# Open-ended density-matrix response and the (k,n) rule

## Conventions

We treat a closed-shell state in time-dependent Hartree–Fock theory, in atomic units unless SI is named. In a finite basis with overlap matrix $S$, the density matrix per spin $D$ gives the Fock matrix $F=h+G(D)$ and the energy $E=2\,\mathrm{Tr}\,hD+\mathrm{Tr}\,DG(D)$. The two-electron map $G$ is linear and obeys $\mathrm{Tr}\,W_1G(W_2)=\mathrm{Tr}\,W_2G(W_1)$ for any two matrices.

Static perturbations may change the basis, and with it $S$, $h$ and $G$. Oscillating ones enter through $h$ alone, so $S$ is constant in time. Orthonormal occupied orbitals with $iS\dot C=FC$ then give, for $D=CC^\dagger$,

$$Z\equiv DSD-D=0,\qquad Y\equiv FDS-SDF-iS\dot DS=0. \tag{1}$$

Perturbation $a$ has the strength $s_ae^{-i\omega_at}$. For a set $X$ of labels, a superscript $X$ denotes the mixed derivative with respect to their strengths at zero, with the factor $e^{-i\omega_Xt}$ removed; $\omega_X$ is the sum of their frequencies. A field that acts twice gets two labels, so the product rule reads

$$(W_1W_2)^X=\sum_{I\subseteq X}W_1^{I}\,W_2^{X\setminus I}.$$

A superscript 0 marks the unperturbed stationary state. A subscript $<$ means that all terms containing $D^X$, including the one in $F^X$, are left out.

## Problem 1. What idempotency fixes

Suppose that (1) is solved for all proper subsets of $X$. With the projectors $P=D^0S^0$ and $Q=1-P$, find the blocks of $D^X$ that follow from $Z^X=0$.

**Solution.** The product rule gives

$$PD^X+D^XP^\dagger-D^X=-K^X,\qquad K^X=(DSD)^X_<.$$

The matrix $K^X$ contains derivatives of $S$ and densities of lower order. For example, $K^b=D^0S^bD^0$. Projecting on both sides yields

$$PD^XP^\dagger=-PK^XP^\dagger,\qquad QD^XQ^\dagger=+QK^XQ^\dagger.$$

In the mixed blocks the left side vanishes, so $K^X$ must have no such blocks. To show this, use the identity $ZSD=DSZ$, valid for any $D$, on a trial density with the correct lower orders and $D^X=0$. Its $Z$ vanishes at lower orders and equals $K^X$ at order $X$. Hence $K^XP^\dagger=PK^X$, and $PK^XQ^\dagger=QK^XP^\dagger=0$. Therefore

$$D^X=D_P^X+D_H^X,\qquad D_P^X=-PK^XP^\dagger+QK^XQ^\dagger. \tag{2}$$

The particular part $D_P^X$ has $-K^X$ in its occupied–occupied block and $+K^X$ in its virtual–virtual block. The homogeneous part $D_H^X$ consists of the two mixed blocks and is still free.

## Problem 2. One equation for every order

Find the equation for $D_H^X$ and show that it has as many conditions as unknowns.

**Solution.** The terms of $Y^X$ that contain $D^X$ form $\mathcal L_{\omega_X}(D^X)$, where

$$\mathcal L_\omega(W)=F^0WS^0-S^0WF^0+G^0(W)D^0S^0-S^0D^0G^0(W)-\omega S^0WS^0.$$

Inserting (2) into $Y^X=0$ gives

$$\mathcal L_{\omega_X}(D_H^X)=-M^X,\qquad M^X=Y^X_<+\mathcal L_{\omega_X}(D_P^X). \tag{3}$$

This is the linear response equation at the summed frequency, with a new right-hand side.

To count the conditions, put $V=S^{-1}-D$. An idempotent $D$ obeys $VSD=DSV=0$ and $\dot D=\dot DSD+DS\dot D$, from which $DYD=VYV=0$ follows. Apply this to a trial density with the correct lower orders, the correct $D_P^X$ and any $D_H^X$. At order $X$ it shows that the occupied–occupied and virtual–virtual blocks of (3) hold by themselves. The mixed blocks remain, with one condition for each unknown.

We assume from here on that $\mathcal L_{\omega_X}$ is nonsingular on the mixed blocks at every frequency sum that occurs, so that no resonance is met. Equations (2) and (3) then form an open-ended recursion: each order follows from the lower ones by the same two steps.

## Problem 3. A stationary expression for a property

Single out a perturbation $a$ that leaves the basis unchanged. A prime denotes $\partial/\partial s_a$ at $s_a=0$ with the other perturbations left on, and $\langle\cdot\rangle$ is the time average. Define a property of order $N$ by

$$\Pi^{aX}=2\langle\mathrm{Tr}\,h'D\rangle^X,$$

where $X$ holds $N-1$ labels and $\omega_a=-\omega_X$. Show that

$$L=2\langle\mathrm{Tr}\,[h'D-\lambda Y-\zeta Z]\rangle$$

is stationary in $D$ at the solution of (1) when the multipliers have the values

$$\lambda=D'SD-DSD',\qquad \zeta=F'DS+SDF'-F'. \tag{4}$$

**Solution.** Since $S$ is static, a transformation with $S^{1/2}$ lets us take $S=1$. Vary $D$ at fixed multipliers, use the symmetry of $G$, and drop a total time derivative, whose average is zero. The condition for stationarity is

$$h'-G([D,\lambda])-[\lambda,F]-i\dot\lambda=D\zeta+\zeta D-\zeta.$$

Differentiating $Z=0$ gives $D'=DD'+D'D$, so $DD'D=0$. With $\lambda=[D',D]$ it follows that $[D,\lambda]=-D'$, and the first two terms add up to $F'$.

The equations $i\dot D=[F,D]$ and $i\dot D'=[F',D]+[F,D']$, with the Jacobi identity, give $[\lambda,F]+i\dot\lambda=[[F',D],D]$. The left side is therefore $F'-F'D-DF'+2DF'D$. Inserting $\zeta=F'D+DF'-F'$ makes the right side the same.

## Problem 4. The (k,n) rule

Suppose that the densities containing the label $a$ are known through order $k$, counting $a$, and those without it through order $n\ge k$. Which properties follow? Write out the case $N=4$.

**Solution.** Count orders in the strengths other than $s_a$. By (4), the multipliers are known through order $k-1$; for $k=0$ they are set to zero. Truncate them there, and truncate $D$ after order $n$. The multipliers then have errors that begin at order $k$, and $D$ has an error that begins at order $n+1$.

The function $L$ is linear in the multipliers and stationary in them and in $D$. Its error thus consists of products of a multiplier error with a density error, beginning at order $k+n+1$, and of terms at least quadratic in the density error, beginning at order $2n+2$. The property is the derivative of order $N-1$. Both errors lie beyond it if

$$\boxed{k+n=N-1,\qquad 0\le k\le n.} \tag{5}$$

The most even division needs densities through order $\lfloor N/2\rfloor$. For cubic response, $N=4$, the choice $(0,3)$ needs third-order densities, while $(1,2)$ gives

$$\Pi^{abcd}=2\,\mathrm{Tr}\left[(h'D)^{bcd}_<-\lambda^0\,Y^{bcd}_<-\zeta^0K^{bcd}\right]. \tag{6}$$

Here $\lambda^0$ and $\zeta^0$ are (4) evaluated with $D^a$, $F^a$, $D^0$ and $S^0$. No density above second order appears.

## Problem 5. The Cotton–Mouton constant as cubic response

A dilute gas of rigid, linear, closed-shell molecules such as CO₂ stands in a static field $\mathbf B$ at temperature $T$. The orientations follow a classical Boltzmann distribution with the energy $-\frac12\xi_{ij}B_iB_j$, where $\xi$ is the magnetizability and repeated Cartesian indices are summed. The symmetric part of the polarizability at the light frequency $\omega$ is $\alpha_{ij}+\frac12\eta_{ij,lm}B_lB_m$.

In SI, define the Cotton–Mouton constant as ${}_mC=2V_m(n_\parallel-n_\perp)/(27B^2)$. Here $V_m$ is the molar volume, and the refractive indices refer to light polarized along and across $\mathbf B$. Find ${}_mC$ at lowest order in field and gas density, and count the response equations it needs.

**Solution.** At first order in gas density, a refractive index exceeds 1 by $N_A/(2\varepsilon_0V_m)$ times the mean polarizability along the polarization $\mathbf e$. Let $\mathbf u=\mathbf B/B$. The isotropic average of $e_ie_ju_lu_m$ is

$$\tfrac1{15}(\delta_{ij}\delta_{lm}+\delta_{il}\delta_{jm}+\delta_{im}\delta_{jl})\quad\text{for }\mathbf e\parallel\mathbf u,$$

$$\tfrac1{30}(4\delta_{ij}\delta_{lm}-\delta_{il}\delta_{jm}-\delta_{im}\delta_{jl})\quad\text{for }\mathbf e\perp\mathbf u.$$

Expanding the Boltzmann factor adds $\alpha_{ij}\xi_{lm}/(k_BT)$ to $\eta_{ij,lm}$. Contracting this sum with the difference of the two averages gives

$${}_mC=\frac{N_A}{54\varepsilon_0}\left[\Delta\eta+\frac{2\,\Delta\alpha\,\Delta\xi}{15k_BT}\right],\qquad \Delta\eta=\tfrac15\left(\eta_{ij,ij}-\tfrac13\eta_{ii,jj}\right). \tag{7}$$

With the molecular axis along $z$, the anisotropies are $\Delta\alpha=\alpha_{zz}-\alpha_{xx}$ and $\Delta\xi=\xi_{zz}-\xi_{xx}$.

An electric field adds $\boldsymbol{\mathcal E}\cdot\mathbf r$ to $h$, and the electronic dipole is $-2\,\mathrm{Tr}\,\mathbf rD$. Hence $\eta_{ij,lm}=-\Pi^{abcd}$ with $a=\mathcal E_i(-\omega)$, $b=\mathcal E_j(\omega)$, $c=B_l$ and $d=B_m$. The electric field leaves the basis unchanged, as Problem 3 requires.

The first-order density at $-\omega$ is the adjoint of that at $+\omega$. Before molecular symmetry is used, (6) therefore needs 3 electric, 3 magnetic, 9 mixed and 6 doubly magnetic solutions of (3), or 21 in all. For the full tensor $\eta_{ij,lm}$, the choice $(0,3)$ needs 18 third-order solutions in addition.

## Problem 6. An O–C–O model with London orbitals

Place normalized s Gaussians $g_\mu\propto e^{-\gamma|\mathbf r-\mathbf R_\mu|^2}$ at $z_\mu=-R,0,R$ on the $z$ axis. For the vector potential $\mathbf A(\mathbf r)=\frac12\mathbf B\times(\mathbf r-\mathbf O)$, the London orbitals are $\chi_\mu=e^{-i\mathbf A(\mathbf R_\mu)\cdot\mathbf r}g_\mu$. Find the overlap, position and kinetic-energy matrices.

**Solution.** Put $\ell=z_\mu-z_\nu$ and $\mathbf q=\frac12\ell\,\mathbf B\times\hat{\mathbf z}$. The product $\chi_\mu^*\chi_\nu$ is $e^{i\mathbf q\cdot\mathbf r}$ times a Gaussian about the midpoint, with variance $1/(4\gamma)$ along each axis. Completing the square gives

$$S_{\mu\nu}=e^{-\gamma\ell^2/2-q^2/(8\gamma)},\qquad \mathbf r_{\mu\nu}=S_{\mu\nu}\left[\frac{z_\mu+z_\nu}{2}\hat{\mathbf z}+\frac{i\mathbf q}{4\gamma}\right].$$

The kinetic momentum acts as

$$(\mathbf p+\mathbf A)\chi_\nu=\left[2i\gamma(\mathbf r-\mathbf R_\nu)+\tfrac12\mathbf B\times(\mathbf r-\mathbf R_\nu)\right]\chi_\nu.$$

Half the scalar product of two such vectors, integrated with the same Gaussian, is

$$\mathcal T_{\mu\nu}=S_{\mu\nu}\left[\frac{3\gamma}{2}-\frac{\gamma^2\ell^2}{2}+\frac{q^2}{4}+\frac{B^2}{16\gamma}-\frac{B^2q^2}{128\gamma^2}\right].$$

The gauge origin $\mathbf O$ has dropped out of all three matrices.

## Problem 7. The Cotton–Mouton constant of the model

Give the model four electrons. Drop all two-electron integrals except the one-centre integrals $U$, in which the London phases cancel, so that $G(D)_{\mu\nu}=U\delta_{\mu\nu}D_{\mu\mu}$. Take

$$h_{\mu\nu}=\mathcal T_{\mu\nu}+\tfrac12(v_\mu+v_\nu)S_{\mu\nu}+\boldsymbol{\mathcal E}\cdot\mathbf r_{\mu\nu}-G(D^0)_{\mu\nu}.$$

Here $D^0$ is built from the two lowest orbitals of the first two terms at zero field, and the last term makes it self-consistent.

The assumed parameters, in atomic units, are $R$ = 2.2, $\gamma$ = 0.4, $U$ = 0.3, and site potentials $v$ of −1.1 at the ends and −0.9 at the centre. Find ${}_mC$ at 300 K for light of wavelength 633 nm, that is, $\omega$ = 0.0720.

**Solution.** *Tensor structure.* The term $B^2S/(16\gamma)$ shifts all levels equally and cancels in $Y$. Apart from it, the fields enter through $\mathcal E_z$, $B_x^2+B_y^2$ and $(\boldsymbol{\mathcal E}\times\mathbf B)_z$, up to second order in $B$. The part of the polarizability quadratic in $B$ is thus

$$\tfrac12\eta_1(B_x^2+B_y^2)\hat z_i\hat z_j+\tfrac12\eta_2(\mathbf B\times\hat{\mathbf z})_i(\mathbf B\times\hat{\mathbf z})_j,$$

with $\eta_1=\eta_{zz,xx}$ and $\eta_2=\eta_{yy,xx}$. This gives $\eta_{ij,ij}=-\eta_2$ and $\eta_{ii,jj}=2\eta_1+2\eta_2$, so $\Delta\eta=-(2\eta_1+5\eta_2)/15$. At zero field the matrices $r_x$ and $r_y$ vanish, so $\Delta\alpha=\alpha_{zz}$.

*Perturbed matrices.* Let the label $B$ stand for $B_x$, and $y$ and $z$ for electric fields at $\omega$. Then $S^B=h^B=0$, and $D^B=D^y=D^{zB}=0$. Element by element,

$$S^{BB}=-\frac{\ell^2S^0}{16\gamma},\qquad r_z^{BB}=-\frac{\ell^2r_z^0}{16\gamma},\qquad r_y^B=-\frac{i\ell S^0}{8\gamma},$$

$$h^{BB}=-\frac{\ell^2F^0}{16\gamma}+\frac{\ell^2+1/\gamma}{8}S^0.$$

*Densities.* Three solutions of (3) remain: $D^z$ and $D^{yB}$ at frequency $\omega$, both with $K=0$, and $D^{BB}$ at zero frequency, with $K^{BB}=D^0S^{BB}D^0$.

*Second-order properties.* The polarizability is $\alpha_{zz}=-2\,\mathrm{Tr}\,r_z^0D^z$. Since $F^0$ has no mixed blocks, differentiating the energy gives $\xi_{xx}=-2\,\mathrm{Tr}(h^{BB}D^0+F^0D_P^{BB})$. An axial field shifts each of the four electrons by $B^2/(16\gamma)$, so $\xi_{zz}=-1/(2\gamma)$.

*Fourth-order properties.* The product rule gives

$$K^{zBB}=D^zS^{BB}D^0+D^0S^{BB}D^z+D^zS^0D^{BB}+D^{BB}S^0D^z,$$

$$Y_<^{zBB}=J-\tilde J-\omega(S^{BB}D^zS^0+S^0D^zS^{BB}),$$

$$J=r_z^{BB}D^0S^0+F^zD^{BB}S^0+F^zD^0S^{BB}+F^{BB}D^zS^0+F^0D^zS^{BB},$$

where $\tilde J$ is $J$ with the factors of each product in reverse order. For $a=\mathcal E_y$ the multipliers $\lambda^0$ and $\zeta^0$ vanish. Equation (6) therefore becomes

$$\eta_1=-2\,\mathrm{Tr}\left[r_z^{BB}D^z-\lambda^0Y_<^{zBB}-\zeta^0K^{zBB}\right],\qquad \eta_2=-4\,\mathrm{Tr}\,r_y^BD^{yB}.$$

| Quantity | Model value (atomic units) |
|---|---|
| $\Delta\alpha$ | 8.59 |
| $\Delta\xi$ | 0.282 |
| $\eta_1$ | 6.79 |
| $\eta_2$ | 2.56 |
| $\Delta\eta$ | −1.76 |
| $2\Delta\alpha\Delta\xi/(15k_BT)$ | 340 |

*Checks.* The $(1,2)$ formula gives $\eta_1$ = 6.7870. The $(0,3)$ route solves (2) and (3) for $D^{zBB}$ and gives $-2\,\mathrm{Tr}(r_z^{BB}D^z+r_z^0D^{zBB})$ = 6.7870. A self-consistent calculation in a finite field $B$ = 0.001 gives $2[\alpha_{zz}(B)-\alpha_{zz}(0)]/B^2$ = 6.7870.

*Result.* The atomic unit of the bracket in (7) is $e^4a_0^6/(\hbar^2E_h)$, and at this temperature the orientational term is the larger of its two parts. With densities of at most second order we obtain

${}_mC$ = 1.27 × 10⁻¹⁶ m³ T⁻² mol⁻¹.

This value rests on the assumed parameters and belongs to the three-orbital O–C–O model, not to CO₂ itself.

How strongly do the fourth-order properties of the model depend on the wavelength of the light? The plot shows $\eta_1$, $\eta_2$ and $\Delta\eta=-(2\eta_1+5\eta_2)/15$, with $R$, $\gamma$, $U$ and the site potentials held at their assumed values. All three are nearly constant around 633 nm and grow in magnitude in the ultraviolet, toward the resonance at 75 nm, beyond the plotted range, where $\mathcal L_\omega$ becomes singular on the mixed blocks.

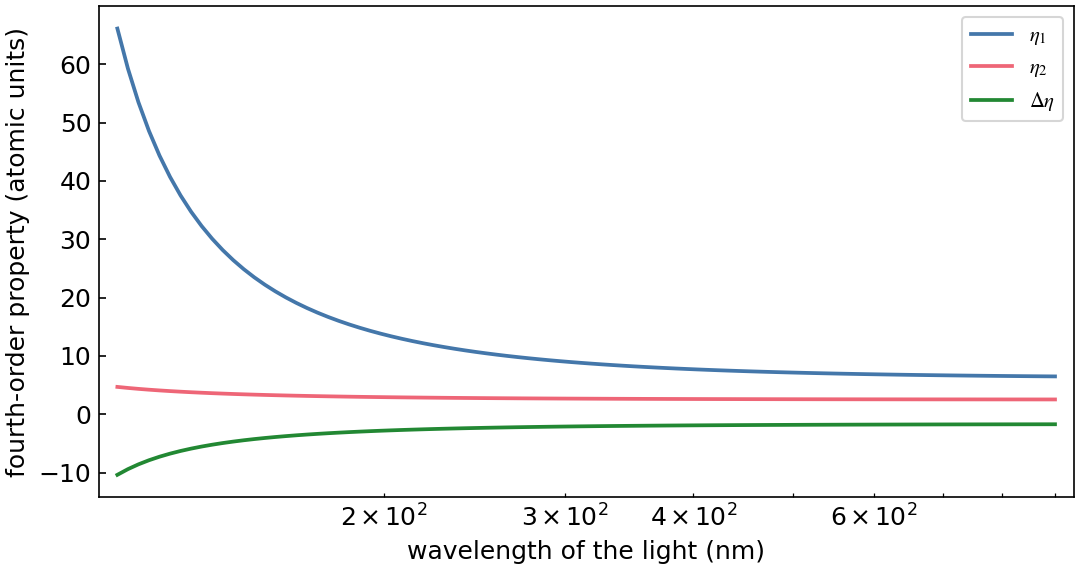

